# How fast does electron transfer fade with oxide thickness?

**Student:** The claim on the board is that an electron bound by an energy $\Delta E$ below a flat barrier of width $R$ has a coupling falling as $e^{-\beta R/2}$ and a transfer rate falling as $e^{-\beta R}$. I would like to see where each exponent comes from.

**Lecturer:** Then we start with premises. Take a silicon surface covered by an SiO$_2$ film of thickness $R$. A donor state is bound on the silicon side, where bent bands form a well at the interface. An acceptor state is bound in a second well on the far side of the oxide. The model has these rules.

1. The electron moves in one dimension, along the film normal $x$, with one effective mass $m^*$ throughout.
2. The barrier is flat: there is no field in the oxide and no image potential. Its top is the zero of energy.
3. The donor potential $U_D(x)$ differs from zero for $x\le 0$ only. The acceptor potential $U_A(x)$ differs from zero for $x\ge R$ only, and it shifts rigidly when $R$ changes. Both are bounded, or of zero range.
4. Transfer takes place at nuclear positions for which both isolated levels have the same energy $E=-\Delta E$, with the same $\Delta E>0$ for every $R$.

The full electronic Hamiltonian is

$$H=T+U_D+U_A,\qquad T=-\frac{\hbar^2}{2m^*}\frac{d^2}{dx^2}.$$

## The tails

**Student:** You have not told me the shape of either well. How can you get a decay law?

**Lecturer:** Look at the donor alone, with the oxide continued to $x\to\infty$. Its normalised state obeys $(T+U_D)\varphi_D=E\varphi_D$. For $x>0$ the potential is zero, so

$$\varphi_D''=\kappa^2\varphi_D,\qquad \kappa=\frac{\sqrt{2m^*\Delta E}}{\hbar}.$$

The solutions are $e^{\kappa x}$ and $e^{-\kappa x}$. The growing one cannot be normalised, which leaves

$$\varphi_D(x)=A\,e^{-\kappa x}\qquad (x>0).$$

The same argument for the acceptor alone, with the oxide continued to $x\to-\infty$, gives

$$\varphi_A(x)=B\,e^{-\kappa(R-x)}\qquad (x<R).$$

Bound states in one dimension can be chosen real, and we choose the signs so that $A,B>0$.

**Student:** $A$ and $B$ could hide a dependence on $R$.

**Lecturer:** They cannot. The isolated donor problem does not contain $R$ at all. The isolated acceptor problem contains it as a shift of the origin, which leaves the amplitude at the well's edge unchanged. The well shapes enter through $A$ and $B$, and $R$ enters through the exponentials.

## The matrix element

**Student:** Each tail falls by $e^{-\kappa R}$ across the film. There are two tails, so the coupling should fall as $e^{-2\kappa R}$.

**Lecturer:** Let us calculate it. Define

$$V=\langle\varphi_A|H-E|\varphi_D\rangle .$$

Because $(T+U_D-E)\varphi_D=0$, what remains is

$$V=\int \varphi_A\,U_A\,\varphi_D\,dx .$$

The integrand vanishes for $x<R$, so we may start the integral at any point $x_0$ inside the oxide, $0<x_0<R$. To the right of $x_0$ the two states satisfy

$$T\varphi_D=E\varphi_D,\qquad U_A\varphi_A=E\varphi_A-T\varphi_A .$$

Insert the second equation in the integrand, then replace $E\varphi_D$ by $T\varphi_D$:

$$\varphi_A U_A\varphi_D=\varphi_A\,T\varphi_D-\varphi_D\,T\varphi_A
=-\frac{\hbar^2}{2m^*}\frac{d}{dx}\left(\varphi_A\varphi_D'-\varphi_D\varphi_A'\right).$$

This is a total derivative. The bracket vanishes at infinity because both states are bound, so the lower limit alone contributes:

$$V=\frac{\hbar^2}{2m^*}\left(\varphi_A\varphi_D'-\varphi_D\varphi_A'\right)_{x_0}.$$

At $x_0$ we know both functions. Their slopes are $\varphi_D'=-\kappa\varphi_D$ and $\varphi_A'=+\kappa\varphi_A$, so the bracket is $-2\kappa\,\varphi_A\varphi_D$, and

$$V=-\frac{\hbar^2\kappa}{m^*}\,A\,e^{-\kappa x_0}\,B\,e^{-\kappa(R-x_0)}
=-\frac{\hbar^2\kappa AB}{m^*}\,e^{-\kappa R}.$$

**Student:** So the point $x_0$ drops out.

**Lecturer:** Yes, and that answers your objection. The donor tail covers the distance $x_0$ and the acceptor tail covers the remaining $R-x_0$. Together they cross the film once.

## From matrix element to coupling

**Student:** I still object. Your two states overlap. The coupling in a two-state model belongs to an orthogonal pair, and its size is half the energy gap when the two levels coincide. Why should that be $|V|$?

**Lecturer:** Restrict the electron to combinations of $\varphi_D$ and $\varphi_A$, and write the energy as $E+\epsilon$. The secular equation is

$$(\delta_D-\epsilon)(\delta_A-\epsilon)=(V-\epsilon S)^2,$$

with

$$\delta_D=\int U_A\varphi_D^2\,dx,\qquad \delta_A=\int U_D\varphi_A^2\,dx,\qquad S=\int\varphi_A\varphi_D\,dx .$$

Now count exponentials. In $\delta_D$ the donor tail appears squared inside the acceptor well, so $\delta_D=d_D\,e^{-2\kappa R}$, where $d_D$ does not depend on $R$. In the same way $\delta_A=d_A\,e^{-2\kappa R}$.

**Student:** And the overlap?

**Lecturer:** It has three parts. Inside the oxide the product $\varphi_A\varphi_D$ is the constant $AB\,e^{-\kappa R}$, which contributes $ABR\,e^{-\kappa R}$. Inside each well one function is a tail carrying a factor $e^{-\kappa R}$, and the rest of the integral does not depend on $R$. Hence

$$S=(s+ABR)\,e^{-\kappa R}$$

with a constant $s$. Put $\epsilon=\eta\,e^{-\kappa R}$ and $V=v\,e^{-\kappa R}$, and divide the secular equation by $e^{-2\kappa R}$:

$$(d_D e^{-\kappa R}-\eta)(d_A e^{-\kappa R}-\eta)=\left[v-\eta\,(s+ABR)\,e^{-\kappa R}\right]^2 .$$

As $R$ grows, both $e^{-\kappa R}$ and $R\,e^{-\kappa R}$ tend to zero. What remains is $\eta^2=v^2$, so $\epsilon=\pm|V|$ and the gap is $2|V|$. The level shifts and the overlap drop out of the leading term. An orthonormal pair with equal levels and coupling $H_{DA}$ has the gap $2|H_{DA}|$. To leading order in $e^{-\kappa R}$, therefore,

$$|H_{DA}|=\frac{\hbar^2\kappa AB}{m^*}\,e^{-\kappa R}.$$

## A case solved without the two-state restriction

**Student:** You restricted the electron to two functions. Give me a case where you do not.

**Lecturer:** Let both wells have zero range, $U_D=-(\hbar^2\kappa/m^*)\,\delta(x)$, and the same for $U_A$ at $x=R$. Integrating the Schrödinger equation across a well shows that the slope of the wavefunction jumps there by $-2\kappa$ times its value. The isolated state is $\sqrt{\kappa}\,e^{-\kappa|x|}$, which has that jump and is normalised. So $A=B=\sqrt{\kappa}$. Since $\hbar^2\kappa^2/m^*=2\Delta E$, our formula predicts

$$|H_{DA}|=2\Delta E\,e^{-\kappa R}.$$

For the pair of wells, symmetry gives the bound states

$$\psi_\pm=e^{-q|x|}\pm e^{-q|x-R|},\qquad E_\pm=-\frac{\hbar^2q_\pm^2}{2m^*}.$$

The jump condition at $x=0$ reads $-2q=-2\kappa(1\pm e^{-qR})$. With $y=q/\kappa$ and $L=\kappa R$,

$$y_\pm=1\pm e^{-Ly_\pm},\qquad \frac{E_--E_+}{2}=\frac{\Delta E}{2}\left(y_+^2-y_-^2\right).$$

**Student:** For the minus sign, $y=0$ solves that equation.

**Lecturer:** That root gives no bound state. Consider $g(y)=y-1+e^{-Ly}$. It is convex, $g(0)=0$, and its slope at zero is $1-L$. For $L>1$ it first falls below zero, and $g(1)>0$, so there is one more root between 0 and 1. That root is $y_-$.

For large $L$ we have $g(1/2)=-1/2+e^{-L/2}<0$, hence $y_->1/2$. Then $|y_\pm-1|=e^{-Ly_\pm}<e^{-L/2}$ for both signs, so $L(y_\pm-1)\to0$. It follows that $e^{-Ly_\pm}$ approaches $e^{-L}$ in ratio, and $y_\pm-1$ approaches $\pm e^{-L}$ in the same sense. The difference of squares approaches $4e^{-L}$, and half the gap approaches $2\Delta E\,e^{-\kappa R}$. This is the predicted coupling, prefactor included.

## From coupling to rate

**Student:** Fine, the coupling falls as $e^{-\kappa R}$. Why does the rate fall twice as fast?

**Lecturer:** That step needs three further premises.

5. The coupling is weak enough for first-order perturbation theory, and the final vibrational states form a quasi-continuum. This is the nonadiabatic regime.
6. $H_{DA}$ does not depend on the nuclear positions that drive the transfer. This is the Condon approximation.
7. The nuclear factor $F$, defined next, does not depend on $R$.

Under premises 5 and 6, Fermi's golden rule gives

$$k=\frac{2\pi}{\hbar}\,|H_{DA}|^2\,F,$$

where $F$ is the thermally averaged density of final states weighted by Franck–Condon factors, in units of inverse energy. The coupling enters squared, so

$$k\propto e^{-2\kappa R}.$$

Now define $\beta$ as the decay constant of the rate:

$$\boxed{\;|H_{DA}|\propto e^{-\beta R/2},\qquad k\propto e^{-\beta R},\qquad \beta=2\kappa=\frac{2\sqrt{2m^*\Delta E}}{\hbar}\;}$$

**Student:** Premise 7 looks convenient. Moving the acceptor farther away could change the reorganisation energy or the driving force.

**Lecturer:** If it does, keep $F(R)$ and differentiate the logarithm of the rate:

$$-\frac{d\ln k}{dR}=\beta-\frac{d\ln F}{dR}.$$

The slope of $\ln k$ then contains a nuclear part besides the electronic one. Premise 7 sets that part to zero.

**Student:** And if the coupling is strong?

**Lecturer:** Then premise 5 fails, and the step from $|H_{DA}|^2$ to $k$ is no longer justified. The result for the coupling does not use premise 5.

**Student:** Can I have $\beta$ in handy units?

**Lecturer:** Separate the free-electron mass $m_e$ and one electronvolt:

$$\beta=b\,\sqrt{\frac{m^*}{m_e}\,\frac{\Delta E}{1\ \mathrm{eV}}},\qquad b=\frac{2\sqrt{2m_e\,(1\ \mathrm{eV})}}{\hbar}.$$

The constant is $b$ = 1.025 Å$^{-1}$.

## Numbers for a thin oxide on silicon

**Student:** Let me try. For the model I assume a conduction-band offset of 3.1 eV between the silicon and the oxide, so $\Delta E$ is that offset.

**Lecturer:** Not quite. The offset runs from the silicon band edge at the interface to the top of the barrier. $\Delta E$ runs from the electron's level to the top. A level bound in the interface well lies above the bottom of that well. Let us assume it lies 0.1 eV above the band edge at the interface.

**Student:** Then $\Delta E$ = 3.0 eV. I also need a mass.

**Lecturer:** Assume $m^*$ = 0.4 $m_e$ for the model. The results then belong to this model, not to a particular oxide film.

**Student:** I get $\kappa$ = 0.561 Å$^{-1}$ and $\beta$ = 1.12 Å$^{-1}$.

**Lecturer:** Now thicken the oxide from 1.0 nm to 1.5 nm.

**Student:** The prefactors cancel in the ratios. The coupling is multiplied by $e^{-\beta(R_2-R_1)/2}$ = 0.0604, and the rate by $e^{-\beta(R_2-R_1)}$ = 0.00365. A tenfold drop in rate takes an added thickness of $(\ln 10)/\beta$ = 2.05 Å.

**Lecturer:** One check remains, because we kept the leading term in $e^{-\kappa R}$. Replace both wells by zero-range wells with the same $\kappa$, and solve the equation for $y_\pm$ at the two thicknesses.

**Student:** The ratio of the half gaps comes out as 0.06041, against 0.06044 from the exponential. The relative difference is 6 × 10⁻⁴.

**Lecturer:** So for that pair of wells the exponential reproduces the change in coupling to this accuracy, and squaring it gives the change in rate under premises 5 to 7.

How thick must the oxide be before the leading exponential can stand in for the full solution? The plot shows half the gap of the two zero-range wells divided by $2\Delta E\,e^{-\kappa R}$, with $\Delta E$ = 3.0 eV and $m^*$ = 0.4 $m_e$ held fixed. In the thinnest films shown the exponential underestimates the coupling, but the ratio settles to 1 as the film thickens, well before the thicknesses you compared.

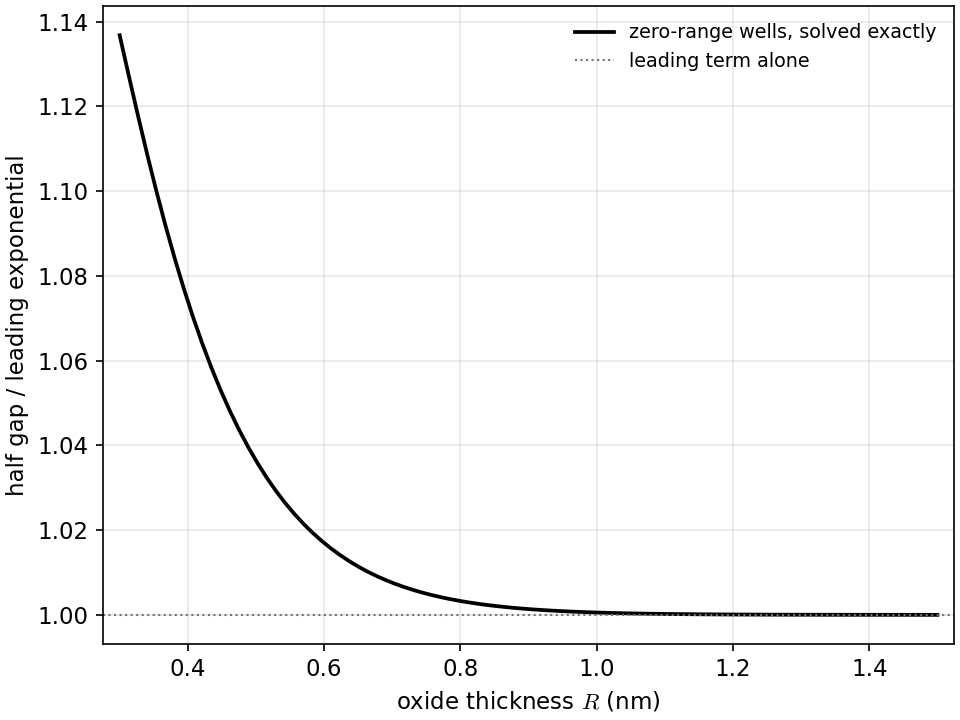

